# Transcorrelated SCF: the highest occupied level of a model H₂O molecule

## Problem

A model of the process gas H₂O has four electrons in three orthonormal orbitals: two equivalent oxygen lone-pair orbitals, 1 and 2, and an orbital 0 shared by the hydrogen atoms. Its Hamiltonian is

$$H=\sum_{p\sigma}e_p n_{p\sigma}-t\sum_{(pq)\sigma}c^\dagger_{p\sigma}c_{q\sigma}+UD,\qquad D=\sum_p n_{p\uparrow}n_{p\downarrow},$$

where $(pq)$ runs over 10, 01, 20, 02. A removed electron at rest has zero energy. The assumed parameters are $e_0=-4$ eV, $e_1=e_2=-20$ eV, $t=3$ eV and $U=8$ eV. The correlator is $e^\tau=g^D$, with an assumed, fixed $g=0.75$. All numerical results are the model's.

(a) Construct $\bar H=e^{-\tau}He^{\tau}$.

(b) Derive the biorthogonal SCF equations, the total energy, and the Brillouin and Koopmans theorems.

(c) For the closed-shell solution symmetric under $1\leftrightarrow2$, find the total energy and the frozen-orbital ionisation energy of the highest occupied level.

## Solution

### (a) Transformed Hamiltonian

Number operators commute with $D$. A hop $q\to p$ changes $D$ by $n_{p\bar\sigma}-n_{q\bar\sigma}$, where $\bar\sigma$ is the opposite spin. Since $n^2=n$,

$$g^{-D}c^\dagger_{p\sigma}c_{q\sigma}\,g^{D}=c^\dagger_{p\sigma}c_{q\sigma}(1+a\,n_{p\bar\sigma})(1+b\,n_{q\bar\sigma}),$$

with $a=1/g-1$ and $b=g-1$. Thus $\bar H$ has one-, two- and three-body terms and is non-Hermitian for $g\ne1$.

### (b) SCF equations and theorems

In this part $p,q$ label spin orbitals. Take complete sets of left and right orbitals with $\langle\chi_r|\phi_s\rangle=\delta_{rs}$; $i,j$ are occupied and $m$ is virtual. The occupied ones form determinants $X$ and $\Phi$ with $\langle X|\Phi\rangle=1$. Define

$$E=\langle X|\bar H|\Phi\rangle=E_1+E_2+E_3,$$

$$\rho_{pq}=\langle X|c_p^\dagger c_q|\Phi\rangle=\sum_i\chi_i^*(p)\,\phi_i(q),\qquad F_{pq}=\frac{\partial E}{\partial\rho_{pq}}.$$

By Wick's theorem the $k$-body part $E_k$ is a linear combination of $k\times k$ minors of $\rho$.

**Brillouin.** The variation $\phi_i\to\phi_i+\kappa\phi_m$ keeps the occupied orbitals biorthonormal. It adds $\kappa$ times the singly excited determinant $\Phi_i^m$ to $\Phi$, and $\kappa\chi_i^*(p)\phi_m(q)$ to $\rho_{pq}$. The left orbitals are varied independently in the same way. Stationarity of $E$ requires

$$\langle X|\bar H|\Phi_i^m\rangle=\langle\chi_i|F|\phi_m\rangle=0,\qquad \langle X_i^m|\bar H|\Phi\rangle=\langle\chi_m|F|\phi_i\rangle=0.$$

Both occupied–virtual blocks of $F$ vanish. Suppose the occupied block is diagonalisable. Diagonalising it leaves $\rho$ unchanged and gives

$$F\phi_i=\varepsilon_i\phi_i,\qquad F^\dagger\chi_i=\varepsilon_i^*\chi_i.$$

**Total energy.** $E_k$ is homogeneous of degree $k$ in $\rho$, so Euler's theorem gives

$$\sum_i\varepsilon_i=\sum_{pq}F_{pq}\rho_{pq}=E_1+2E_2+3E_3,$$

$$E=\sum_i\varepsilon_i-E_2-2E_3.\tag{1}$$

**Koopmans.** Remove the pair $\chi_j,\phi_j$, keeping $\tau$ and the other orbitals fixed. Then $\rho_{pq}$ changes by the rank-one matrix $-\chi_j^*(p)\phi_j(q)$. A minor changes linearly with the strength of a rank-one addition, so the expansion of $E$ ends at first order. The ionisation energy is

$$I_j=E_{\rm ion}-E=-\langle\chi_j|F|\phi_j\rangle=-\varepsilon_j.\tag{2}$$

### (c) The model

With a density matrix $\rho^\sigma$ for each spin,

$$E=\sum_{p\sigma}e_p\rho^\sigma_{pp}+U\sum_p\rho^\uparrow_{pp}\rho^\downarrow_{pp}-t\sum_{(pq)\sigma}\rho^\sigma_{pq}K^{\bar\sigma}_{pq},\tag{3}$$

$$K_{pq}=1+a\rho_{pp}+b\rho_{qq}+ab\,(\rho_{pp}\rho_{qq}-\rho_{pq}\rho_{qp}).$$

In the basis $(0,1,2)$ take the doubly occupied orbitals, with $x,y>0$,

$$\phi_-=\chi_-=\frac{(0,1,-1)}{\sqrt2},\qquad \phi_+=\Big(x,\tfrac1{\sqrt2},\tfrac1{\sqrt2}\Big),\qquad \chi_+=\frac{\big(y,\tfrac1{\sqrt2},\tfrac1{\sqrt2}\big)}{1+xy}.$$

By symmetry $F$ does not couple the odd orbital to the even virtual one, so stationarity in $x$ and $y$ suffices. For each spin,

$$w=\rho_{00}=\frac{xy}{1+xy},\qquad f=\rho_{11}=1-\frac w2,$$

$$u=\rho_{10}=\frac{x(1-w)}{\sqrt2},\qquad v=\rho_{01}=\frac{y(1-w)}{\sqrt2}.$$

Hence $uv=w(1-w)/2$ and $wf-uv=w/2$, so that

$$A=K_{10}=1+af+bw+\tfrac12abw,\qquad B=K_{01}=1+aw+bf+\tfrac12abw.$$

The hopping term of (3) is $-4t(uA+vB)$. At fixed $w$ the product $uv$ is fixed, and stationarity in $u/v$ gives $uA=vB$. Therefore

$$E(w)=2e_0w+4e_1f+U(w^2+2f^2)-4t\sqrt{2w(1-w)AB}.$$

Solving $dE/dw=0$ numerically gives $w=0.1317$ and $E=-67.494$ eV. Then $A=1.273$, $B=0.8049$, $u=0.1902$ and $v=0.3008$. The right and left orbitals differ: $x=0.3097$, $y=0.4899$.

**Levels.** Differentiating (3) with respect to the density matrix of one spin gives $F_{12}=0$ and

$$F_{11}=e_1+\big[Uf-t(au+bv)\big]-t\,ab\,w(u+v),$$

$$F_{10}=-t\,\big[A-ab\,v(u+v)\big]=-3.856\ \text{eV}.$$

Row 1 of $F\phi_\pm=\varepsilon_\pm\phi_\pm$ yields both levels. With its one-, two- and three-body parts in that order,

$$\varepsilon_-=F_{11}=(-20.000+7.508+0.016)\ \text{eV}=-12.475\ \text{eV},$$

while

$$\varepsilon_+=F_{11}+\sqrt2\,xF_{10}=-14.164\ \text{eV}.$$

The odd lone-pair combination is the highest occupied level.

**Energy from the levels.** The two- and three-body parts of (3) are

$$E_2=U(w^2+2f^2)-4t\,\big[u(af+bw)+v(aw+bf)\big]=14.149\ \text{eV},$$

$$E_3=-2t\,ab\,w(u+v)=0.0323\ \text{eV}.$$

With $\sum_i\varepsilon_i=2(\varepsilon_++\varepsilon_-)=-53.280$ eV, equation (1) gives $E=-67.494$ eV, equal to the stationary value of $E(w)$.

Diagonalising $H$ among the nine states with two electrons of each spin gives a lowest eigenvalue of -67.487 eV. The stationary $E$ lies below it, so $E$ is not an upper bound to the ground-state energy.

The plot below shows the stationary $E$ as a function of $g$, with $e_0$, $e_1$, $t$ and $U$ fixed at their assumed values, together with the lowest eigenvalue of $H$, which the similarity transformation leaves unchanged. At $g=1$ the method is ordinary Hartree–Fock and $E$ lies above that eigenvalue. As $g$ decreases, $E$ falls, crosses the eigenvalue just before the assumed $g=0.75$ is reached, and continues to fall below it.

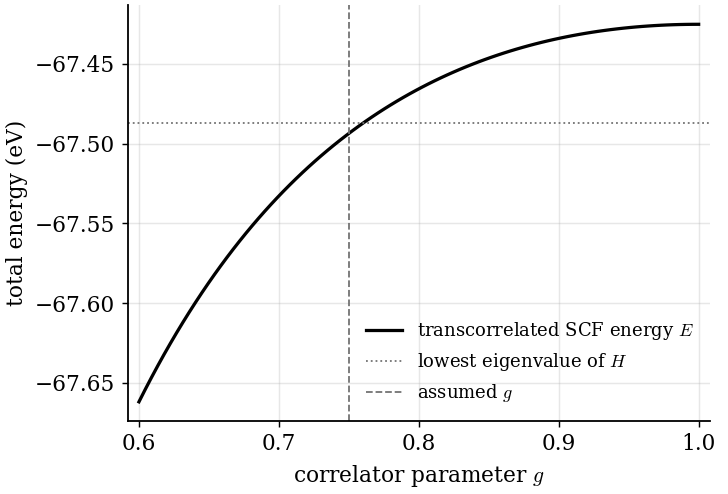

**Ionisation energy.** By (2), the frozen-orbital ionisation energy of the model's highest occupied level is

$$I=-\varepsilon_-=12.48\ \text{eV}.$$